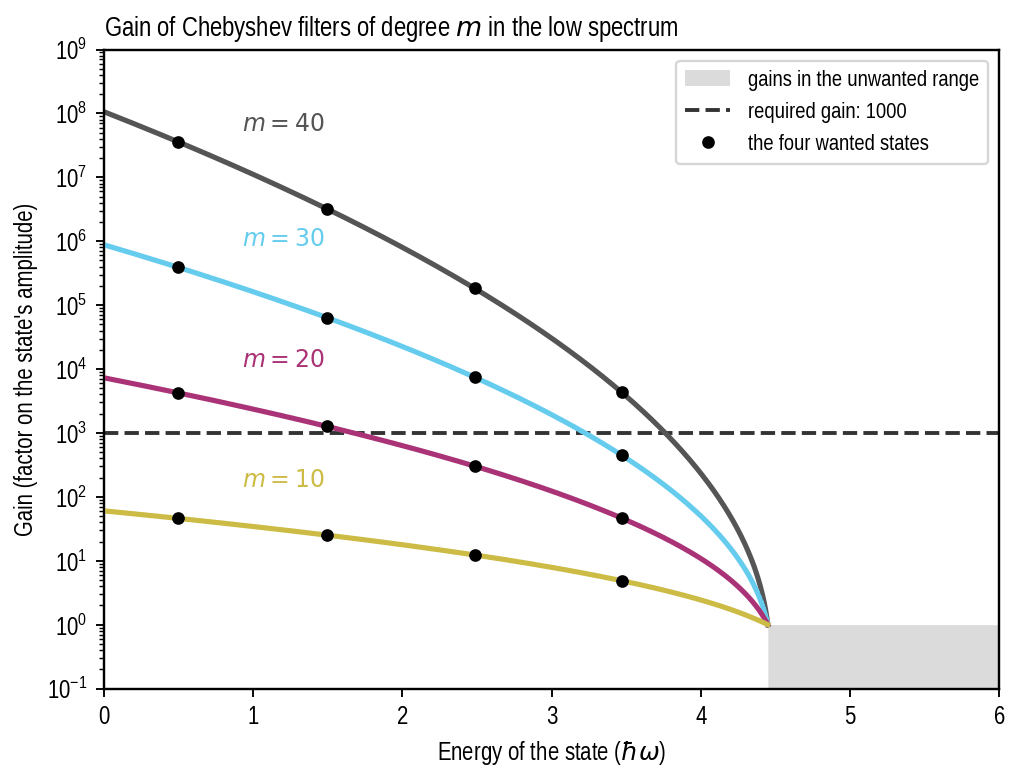

A particle in a one-dimensional harmonic trap, placed on a grid, has a Hamiltonian matrix $H$ whose four lowest eigenvectors we want. A Chebyshev filter is a polynomial of degree $m$ in $H$, applied to a trial vector. It multiplies the amplitude of each eigenstate by a gain, whose magnitude is at most 1 throughout the unwanted range. Each degree costs one product of the matrix with a vector, so we look for the smallest $m$ that amplifies all four wanted states at least a thousandfold.

Follow any curve from left to right. The gain falls towards the edge of the unwanted range, so the wanted state nearest that edge sets the degree. Only the rightmost column of dots matters for our choice. Find the two neighbouring curves whose dots in this column lie on either side of the dashed line.

To choose a degree between them, look at the spacing within the column. The dots climb in nearly equal steps, about one decade for every ten degrees. The reason is that the gain is $\cosh(mt)$, where $t$ depends on the state's energy and the unwanted range, but not on $m$. Once $mt$ is well above 1, this is close to $e^{mt}/2$, and every added degree multiplies the gain by the same factor $e^{t}$.

The dot just below the dashed line is short of it by roughly a third of a decade. That calls for between three and four degrees more than its curve has, so we choose $m = 34$. The formula confirms the choice: with $t = 0.2266$ for this state, the gain is about 1110 at $m = 34$, but only about 885 at $m = 33$.

If only the two lowest states had to reach the thousandfold gain, the second column of dots would decide, and one of the curves drawn would already do.

The degree belongs to this grid, with a step of 0.2 oscillator lengths. Halving the step stretches the unwanted range upwards, which lowers $t$, and the same demand then takes $m = 58$.